THE OPERATOR IDENTITY FOR L² AND THE RADIAL FORM OF THE LAPLACIAN

1. Premises and conventions

(P1) Space is three-dimensional and Euclidean, with right-handed Cartesian coordinates x₁, x₂, x₃. The position vector is x and its length is r = √(x·x). The indices j, k, l, m, n run from 1 to 3, and such an index is summed when it occurs twice in a product. The letter i is the imaginary unit.

(P2) δ_jk is the Kronecker symbol, so the sum δ_kk equals 3. The Levi-Civita symbol ε_jkl changes sign under the exchange of any two indices, and ε₁₂₃ = 1.

(P3) Operators act on smooth complex functions. A product of operators acts from right to left, and a derivative in it acts on everything to its right. Thus (1/r) ∂_r² r, applied to f, means: multiply f by r, differentiate twice with respect to r, divide by r. A derivative written as a fraction, such as ∂r/∂x_k, acts on its numerator alone. The commutator is [A, B] = AB − BA.

(P4) The position operator x_j multiplies by the coordinate x_j. The momentum operator is p_j = −iħ ∂_j, where ∂_j differentiates with respect to x_j. The product rule gives p_k x_j f = x_j p_k f − iħ δ_jk f. Coordinates commute with each other, and so do partial derivatives of a smooth function. Hence

  [x_j, p_k] = iħ δ_jk,   [x_j, x_k] = 0,   [p_j, p_k] = 0.   (1)

(P5) The orbital angular momentum is L = x × p, with components

  L_n = ε_njk x_j p_k.   (2)

Each nonzero term of (2) has j ≠ k, so its two factors commute and their order is immaterial. The scalar operators are

  L² = L_n L_n,   p² = p_k p_k = −ħ²∇²,   x·p = x_j p_j.

In x·p the position stands to the left. The square (x·p)² means x_j p_j x_k p_k.

2. Contraction of two Levi-Civita symbols

Claim:

  ε_njk ε_nlm = δ_jl δ_km − δ_jm δ_kl.   (3)

Fix j, k, l, m and distinguish two cases.

Case j = k. The left side vanishes by antisymmetry. The two products on the right are equal and cancel.

Case j ≠ k. The sum over n has at most one nonzero term, that in which n differs from both j and k. For this n the factor ε_nlm is nonzero when l and m are j and k in some order, and zero otherwise. There are three possibilities.

(a) l = j and m = k. The left side is the square of ±1, which is 1. The right side is 1 − 0.

(b) l = k and m = j. The two symbols have opposite signs, and the left side is −1. The right side is 0 − 1.

(c) Any other pair l, m. Both sides vanish.

These cases exhaust the possibilities, and (3) is proved.

3. The operator identity

Insert (2) twice into L², with separate summation indices. The symbols ε are numbers and may be moved to the front. The operators keep their order:

  L² = ε_njk ε_nlm x_j p_k x_l p_m.

Apply (3). Its first product sets l = j and m = k; its second sets m = j and l = k. Therefore

  L² = T₁ − T₂,   T₁ = x_j p_k x_j p_k,   T₂ = x_j p_k x_k p_j.   (4)

Both terms are reordered with (1) in the form

  p_k x_j = x_j p_k − iħ δ_jk.   (5)

First term. Apply (5) to the two middle factors:

  T₁ = x_j (x_j p_k − iħ δ_jk) p_k = r² p² − iħ x·p.   (6)

Second term. Here the two middle factors carry the same index. Setting j = k in (5) and summing, with δ_kk = 3, gives

  p_k x_k = x·p − 3iħ.   (7)

Hence

  T₂ = x_j (x·p) p_j − 3iħ x·p.

It remains to move x_j through x·p. By (1), [x_j, x_k p_k] = x_k [x_j, p_k] = iħ x_j, that is,

  x_j (x·p) = (x·p) x_j + iħ x_j.   (8)

Multiply (8) from the right by p_j and sum over j. This gives x_j (x·p) p_j = (x·p)² + iħ x·p, so that

  T₂ = (x·p)² − 2iħ x·p.   (9)

Subtract (9) from (6). The coefficients of iħ x·p combine to −1 + 2 = +1:

  L² = r² p² − (x·p)² + iħ x·p.   (10)

This is the operator identity. Its premises are the commutators (1) and the three dimensions of space, which entered through (3) and (7). No division by r was made, so (10) holds at the origin as well.

For commuting vectors the same contraction gives Lagrange's identity, |x × p|² = r² p² − (x·p)². The last term of (10) is thus the net result of the reorderings.

4. The radial form of the Laplacian

For r > 0 write x = r e_r, where e_r is the unit vector along x. Let ∂_r be the derivative with respect to r at fixed direction e_r. By the chain rule, ∂_r f = e_r·∇f. Define the operator D = x·∇. Then

  D = r ∂_r,   x·p = −iħ D.   (11)

The three terms on the right of (10) become

  r² p² = −ħ² r² ∇²,
  −(x·p)² = −(−iħ)² D² = ħ² D²,
  iħ x·p = (iħ)(−iħ) D = ħ² D.

Their sum is

  L² = ħ² [D(D + 1) − r² ∇²].   (12)

Next express D(D + 1) through ∂_r. The product rule gives

  D² f = r ∂_r (r ∂_r f) = r² ∂_r² f + r ∂_r f,

and adding D f = r ∂_r f yields

  D(D + 1) = r² ∂_r² + 2r ∂_r.   (13)

The product rule also gives

  ∂_r² (r f) = r ∂_r² f + 2 ∂_r f,
  ∂_r (r² ∂_r f) = r² ∂_r² f + 2r ∂_r f.

Comparison with (13) shows that the following operators coincide for r > 0:

  (1/r²) D(D + 1) = ∂_r² + (2/r) ∂_r = (1/r²) ∂_r r² ∂_r = (1/r) ∂_r² r.

Solve (12) for r²∇² and multiply from the left by 1/r². This step requires r > 0. The result is

  ∇² = (1/r) ∂_r² r − L²/(ħ² r²),   r > 0.   (14)

The first term can be written as the square of a momentum. Define the radial momentum as the symmetrised product p_r = ½(e_r·p + p·e_r). The divergence of e_r = x/r is 3/r − 1/r = 2/r, so p·e_r = e_r·p − 2iħ/r. Therefore

  p_r = −iħ (∂_r + 1/r) = −iħ (1/r) ∂_r r.   (15)

In the square of the last form the adjacent factors r and 1/r cancel, leaving p_r² = −ħ² (1/r) ∂_r² r. Multiplication of (14) by −ħ² then gives

  p² = p_r² + L²/r²,   r > 0.   (16)

5. L acts on the direction alone

Let F be a smooth function of r. Since ∂r/∂x_k = x_k/r, the product rule gives [p_k, F] = −iħ F′ x_k/r, where the prime denotes the derivative. By (2),

  [L_n, F(r)] = −iħ (F′/r) ε_njk x_j x_k = 0.   (17)

The sum vanishes because ε_njk is antisymmetric in j and k while x_j x_k is symmetric. In particular L² commutes with 1/r², and the quotient L²/r² in (14) and (16) needs no rule of ordering.

For the explicit form of L² introduce the polar angle θ, measured from the x₃ axis, and the azimuth φ, measured from the x₁ axis towards the x₂ axis. Take 0 < θ < π. The unit vectors

  e_r = (sin θ cos φ, sin θ sin φ, cos θ),
  e_θ = (cos θ cos φ, cos θ sin φ, −sin θ),
  e_φ = (−sin φ, cos φ, 0)

are orthonormal, with e_r × e_θ = e_φ and e_r × e_φ = −e_θ. Differentiation of x = r e_r gives

  ∂x/∂r = e_r,   ∂x/∂θ = r e_θ,   ∂x/∂φ = r sin θ e_φ.

By the chain rule, ∂_θ f = r e_θ·∇f and ∂_φ f = r sin θ e_φ·∇f. Together with ∂_r f = e_r·∇f these fix the three components of the gradient:

  ∇ = e_r ∂_r + (e_θ/r) ∂_θ + (e_φ/(r sin θ)) ∂_φ.   (18)

Form the cross product of x = r e_r with (18). The radial term drops out because e_r × e_r = 0, and r cancels in the other two:

  L = −iħ K,   K = e_φ ∂_θ − (e_θ/sin θ) ∂_φ.   (19)

In L² = −ħ² K·K the left factor differentiates the unit vectors of the right factor. From their components,

  ∂e_θ/∂θ = −e_r,   ∂e_θ/∂φ = cos θ e_φ,
  ∂e_φ/∂θ = 0,   ∂e_φ/∂φ = −sin θ e_r − cos θ e_θ.

With these derivatives and orthonormality, the four terms of K·K f are

  e_φ·∂_θ (e_φ ∂_θ f) = ∂_θ² f,
  −e_φ·∂_θ ((e_θ/sin θ) ∂_φ f) = 0,
  −(e_θ/sin θ)·∂_φ (e_φ ∂_θ f) = cot θ ∂_θ f,
  (e_θ/sin θ)·∂_φ ((e_θ/sin θ) ∂_φ f) = (1/sin²θ) ∂_φ² f.

The first and third combine to (1/sin θ) ∂_θ (sin θ ∂_θ f). Hence

  L² = −ħ² [(1/sin θ) ∂_θ sin θ ∂_θ + (1/sin²θ) ∂_φ²].   (20)

Neither r nor ∂_r occurs in (20), so L² is an operator on functions on the unit sphere. Inserting (20) into (14) gives the Laplacian in spherical coordinates, for r > 0 and 0 < θ < π:

  ∇² = (1/r) ∂_r² r + (1/(r² sin θ)) ∂_θ sin θ ∂_θ + (1/(r² sin²θ)) ∂_φ².   (21)

Let f₁ and f₂ be smooth on the sphere, let dΩ = sin θ dθ dφ, and let a star denote the complex conjugate. Integrate (20) by parts. The boundary terms in θ vanish because sin θ is zero at the poles, and those in φ cancel by periodicity:

  ∫ f₁* L² f₂ dΩ = ħ² ∫ [(∂f₁*/∂θ)(∂f₂/∂θ) + (∂f₁*/∂φ)(∂f₂/∂φ)/sin²θ] dΩ.   (22)

The same steps applied to ∫ (L² f₁)* f₂ dΩ give the same right side. So L² is symmetric: its eigenvalues are real, and eigenfunctions with different eigenvalues are orthogonal. Setting f₁ = 1 shows that L² f₂ integrates to zero over the sphere.

6. Eigenvalues of L²

Let Q_J be a homogeneous polynomial in x₁, x₂, x₃ of degree J = 0, 1, 2, … that is harmonic, ∇²Q_J = 0. One exists for each J. An example is (x₁ + i x₂)^J, whose second derivatives with respect to x₁ and x₂ cancel because i² = −1.

Homogeneity means Q_J = r^J Y_J, where Y_J depends on the direction alone. By (11), D Q_J = J Q_J. In (12) the Laplacian gives zero, so L² Q_J = ħ² J(J + 1) Q_J. By (17) the factor r^J can be taken through L² and cancelled:

  L² Y_J = ħ² J(J + 1) Y_J.   (23)

The functions Y_J are the spherical harmonics of degree J. When (10) acts on Q_J, the term −(x·p)² supplies ħ²J², and the reordering term iħ x·p supplies the remaining ħ²J.

To show that (23) contains all the eigenvalues, first apply (14) to a power of r times Y_J. For any real a and r > 0,

  ∇² (r^a Y_J) = [a(a + 1) − J(J + 1)] r^(a−2) Y_J.   (24)

The bracket vanishes for a = J and for a = −J − 1, which gives two solutions of Laplace's equation for each Y_J. For a = J + 2q, with q = 1, 2, …, equation (24) reads

  ∇² (r^(2q) Q_J) = 2q(2J + 2q + 1) r^(2q−2) Q_J.   (25)

Both sides are polynomials, so (25) extends to the origin by continuity. Its numerical factor is positive.

Claim: every homogeneous polynomial P of degree N is a sum of terms r^(2q) Q_J with J + 2q = N and q ≥ 0.

The proof is by induction on N. For N = 0 and N = 1 the polynomial is itself harmonic. For N ≥ 2 the polynomial ∇²P has degree N − 2. By the induction hypothesis it is a sum of terms r^(2q−2) Q_J with J + 2q = N and q ≥ 1. By (25) each of these is the Laplacian of a multiple of r^(2q) Q_J. Subtract those multiples from P. The remainder has zero Laplacian and is the term with q = 0. This proves the claim.

On the unit sphere r = 1, so every polynomial there is a finite sum of spherical harmonics. By the Stone–Weierstrass theorem, polynomials approximate every continuous function on the sphere uniformly. A continuous function orthogonal to all Y_J is therefore zero. An eigenfunction of L² with an eigenvalue outside (23) would be such a function, by (22). Hence (23) lists all the eigenvalues, and the Y_J of degree J span the eigenspace of ħ² J(J + 1).

The degeneracy follows by counting. There are (J + 1)(J + 2)/2 monomials of degree J. By the claim and (25), ∇² maps the homogeneous polynomials of degree J onto those of degree J − 2, a space of dimension J(J − 1)/2. The kernel, which consists of the Q_J, has dimension

  (J + 1)(J + 2)/2 − J(J − 1)/2 = 2J + 1.

7. The origin

Equation (14) was derived for r > 0. To find what it omits, take the spherically symmetric function ψ = u(r)/r, where u is twice continuously differentiable for r ≥ 0. This ψ may diverge at the origin, but it is locally integrable. Its Laplacian as a distribution is defined by the integral ∫ ψ ∇²χ d³x, for every smooth χ that vanishes outside a bounded region.

Define

  w(r) = (r/4π) ∫ χ dΩ,

which is r times the mean of χ over the sphere of radius r. Then w(0) = 0 and w′(0) = χ(0), and w vanishes at large r.

Use (14) for ∇²χ, with d³x = r² dr dΩ; the single point r = 0 does not contribute to the integral. The term with L² integrates to zero over each sphere, by (22). The radial term leaves

  ∫ ψ ∇²χ d³x = 4π ∫₀^∞ u w″ dr.

Integrate by parts twice. The boundary expression u w′ − u′ w is zero at infinity and equals u(0) χ(0) at r = 0. Therefore

  ∫ ψ ∇²χ d³x = 4π ∫₀^∞ u″ w dr − 4π u(0) χ(0).

The first term on the right equals ∫ (u″/r) χ d³x. With the three-dimensional delta function δ³(x), the result is

  ∇² (u/r) = u″/r − 4π u(0) δ³(x).   (26)

Equation (14) supplies the first term. It therefore holds across the origin for such a ψ precisely when u(0) = 0. For u = 1, equation (26) gives ∇²(1/r) = −4π δ³(x), so −1/(4πr) is a Green's function of the Laplacian.

8. The centrifugal term of a diatomic molecule

Model H₂ as two point atoms, each of mass m_H, at positions x_A and x_B. They obey the nonrelativistic Schrödinger equation with a potential V that depends on their distance alone. The electrons enter through V and carry no angular momentum in the model. Spin and exchange symmetry are left out.

Introduce the centre of mass X = (x_A + x_B)/2 and the relative position x = x_A − x_B. Let ∇ refer to x. The chain rule gives

  ∇_A = ½∇_X + ∇,   ∇_B = ½∇_X − ∇.

The mixed terms cancel in the sum of the squares:

  ∇_A² + ∇_B² = ½∇_X² + 2∇².

The kinetic energy, −ħ²/(2m_H) times this sum, splits into that of a free particle of mass 2m_H at X and that of a particle of reduced mass μ = m_H/2 at x. The relative motion, with energy E, obeys

  −(ħ²/(2μ)) ∇²ψ + V(r) ψ = E ψ.   (27)

Put ψ = (u(r)/r) Y_J, with ∫ |Y_J|² dΩ = 1. The factor r² of the volume element cancels, so the squared norm of ψ is ∫₀^∞ |u|² dr. By (14), (17) and (23),

  ∇²ψ = [u″ − J(J + 1) u/r²] Y_J/r.

Insert this into (27) and cancel Y_J/r:

  −(ħ²/(2μ)) u″ + U_J(r) u = E u,
  U_J(r) = V(r) + ħ² J(J + 1)/(2μr²).   (28)

This is a one-dimensional equation on r > 0. The second term of the effective potential U_J is the centrifugal term. Its negative derivative, ħ² J(J + 1)/(μr³), is an outward force for J ≥ 1. Equation (28) is the same for all 2J + 1 independent harmonics of degree J, so each of its levels carries that degeneracy.

9. A model bond solved in closed form

Assume the potential

  V(r) = V₀ (1 − r_e/r)².   (29)

Its minimum is zero, at r = r_e, and it tends to V₀ at large r. The bond length r_e and the well depth V₀ are assumed parameters. Define

  ρ = r/r_e,   B = ħ²/(2μr_e²),   g = V₀/B,   λ = J(J + 1).

The centrifugal term is Bλ/ρ². Its value at r = r_e is Bλ, the energy of a rigid rotor of that length. The effective potential becomes

  U_J/B = g − 2g/ρ + (g + λ)/ρ².   (30)

Position of the minimum. The derivative of (30) with respect to ρ is 2(gρ − g − λ)/ρ³. It changes sign once, from negative to positive, at ρ = 1 + λ/g. The minimum therefore lies at

  r_J = r_e (1 + λ/g),   with   U_J(r_J) = Bλ/(1 + λ/g).   (31)

Rotation moves the minimum outwards by r_e λ/g.

Behaviour at the origin. Let s be the positive root of s(s + 1) = g + λ:

  s = √(g + λ + ¼) − ½.   (32)

Take g > 2, so that s > 1. From here on primes denote derivatives with respect to ρ. Equation (28) reads

  −u″ + [s(s + 1)/ρ² − 2g/ρ + g] u = (E/B) u.   (33)

The point ρ = 0 is a regular singular point, with Frobenius exponents s + 1 and −s. A solution that behaves as ρ^(−s) is not square integrable there, since 2s > 1. A bound state therefore behaves as ρ^(s+1). It has u(0) = 0, so for J = 0 the delta term of (26) is absent. At large ρ a bound state with E < V₀ decays exponentially.

Lowest level for given J. Define

  κ = g/(s + 1),   W = (s + 1)/ρ − κ.

Then W′ + W² = s(s + 1)/ρ² − 2g/ρ + κ², and (33) becomes

  −u″ + (W′ + W²) u = (E/B − g + κ²) u.

The coefficients are real, so u may be taken real. Multiply by u and integrate over ρ from 0 to ∞. Integration by parts turns −u u″ into u′² and W′u² into −2W u u′. The boundary terms u u′ and W u² vanish as ρ^(2s+1) at the origin and exponentially at infinity. The integrand on the left is then a square:

  ∫₀^∞ (u′ − W u)² dρ = (E/B − g + κ²) ∫₀^∞ u² dρ.

The left side is not negative, so E ≥ B(g − κ²). Equality holds when u′ = W u, and this equation has a normalisable solution. The lowest level for given J, and its radial function, are therefore

  E_J = V₀ − Bκ² = V₀ − B g²/(s + 1)²,   u ∝ ρ^(s+1) exp(−κρ).   (34)

Mean values. Angle brackets denote averages in the state (34), with weight u². They follow from the integral

  ∫₀^∞ ρ^a exp(−2κρ) dρ = Γ(a + 1)/(2κ)^(a+1),   a > −1,

and from Γ(a + 1) = a Γ(a). The norm has a = 2s + 2. The averages of ρ and ρ⁻² have a = 2s + 3 and a = 2s. Taking ratios,

  ⟨r⟩ = r_e (2s + 3)/(2κ),
  ⟨ρ⁻²⟩ = 4κ²/((2s + 2)(2s + 1)) = g²/((s + 1)³ (s + ½)).   (35)

The mean centrifugal energy is

  C_J = Bλ ⟨ρ⁻²⟩.   (36)

Bounds on the rotational energy. Treat λ in (32) and (34) as a continuous variable. From s(s + 1) = g + λ follows ds/dλ = 1/(2s + 1), and hence

  dE_J/dλ = 2B g²/((s + 1)³ (2s + 1)) = B ⟨ρ⁻²⟩.   (37)

By (35) this slope decreases as λ, and with it s, increases. Since g ≤ s(s + 1), the same formula gives ⟨ρ⁻²⟩ ≤ s²/((s + 1)(s + ½)) < 1. Integrate (37) from 0 to λ. The integrand lies above its final value and below B, so

  C_J < E_J − E₀ < B J(J + 1)   for J ≥ 1.   (38)

10. Numerical illustration: rotating H₂

Take the atomic mass m_H = 1.008 amu, an assumed bond length r_e = 0.75 Å and an assumed well depth V₀ = 4.5 eV. All the numbers below belong to the model (29) with these parameters. The constants are

  μ = 0.504 amu,   B = 7.372 meV,   g = 610.4.

The condition g > 2 is met.

For J = 0, equation (32) gives s = 24.211, so κ = 24.211. By (34) the lowest level lies at E₀ = 178.49 meV above the bottom of the well.

For J = 1, equation (23) gives L² = 2ħ². At r = r_e the centrifugal term is 2B = 14.74 meV, and the outward force is 4B/r_e = 39.3 meV/Å. By (31) the minimum moves outwards by 0.00246 Å. Now s = 24.251 and κ = 24.172, so E₁ = 192.32 meV.

Equations (31), (34), (35) and (36) give the following values.

  J    BJ(J+1) (meV)    E_J − E₀ (meV)    C_J (meV)    r_J (Å)    ⟨r⟩ (Å)
  0    0                0                 0            0.7500     0.7965
  1    14.74            13.83             13.78        0.7525     0.7990
  2    44.23            41.22             40.83        0.7574     0.8041
  5    221.2            198.5             189.3        0.7869     0.8344
  10   811.0            648.1             550.5        0.8852     0.9356

Every row with J ≥ 1 obeys (38). By (37), the ratio of E_J − E₀ to the rigid-rotor energy B J(J + 1) is the average of ⟨ρ⁻²⟩ over λ from 0 to J(J + 1). At λ = 0 the radial distribution of the nonrotating molecule has ⟨ρ⁻²⟩ = 0.941, which accounts for a reduction of 5.9% below the rigid-rotor energy. The further reduction comes from the stretching of the bond by the centrifugal term. The total is 6.2% at J = 1 and 20.1% at J = 10, where the mean bond length of the model exceeds that of the nonrotating state by 17.5%.

Compared with the rigid-rotor energy B J(J + 1), both the rotational energy E_J − E₀ and the mean centrifugal energy C_J fall further short as J grows. The figure shows each as a percentage of B J(J + 1), for g = 610.4 and with J treated as continuous. Both curves start just below 94.1%, the value of ⟨ρ⁻²⟩ in the nonrotating state, and fall as the bond stretches, with C_J always the lower, as (38) requires.

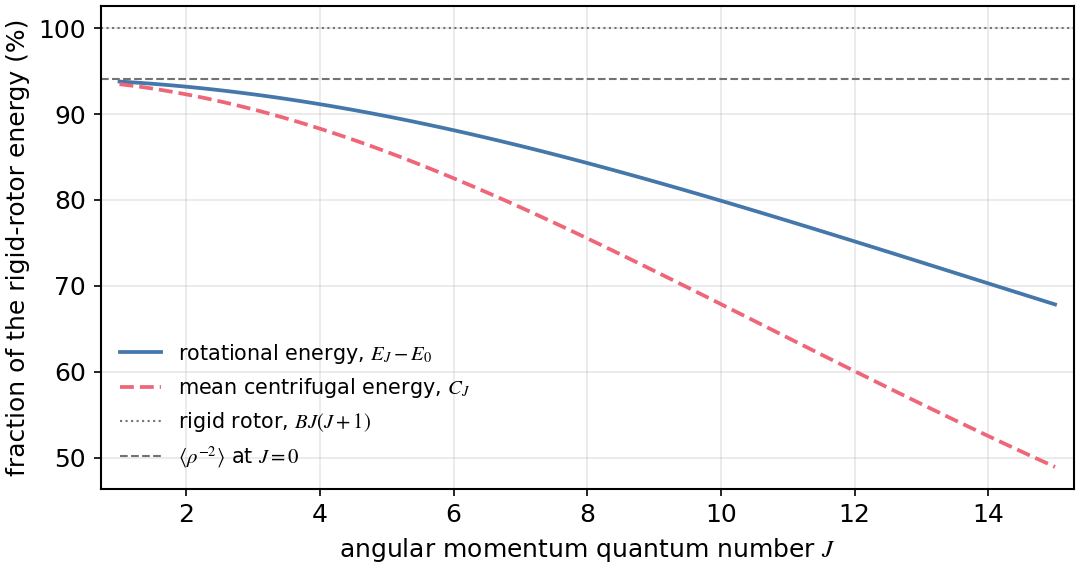

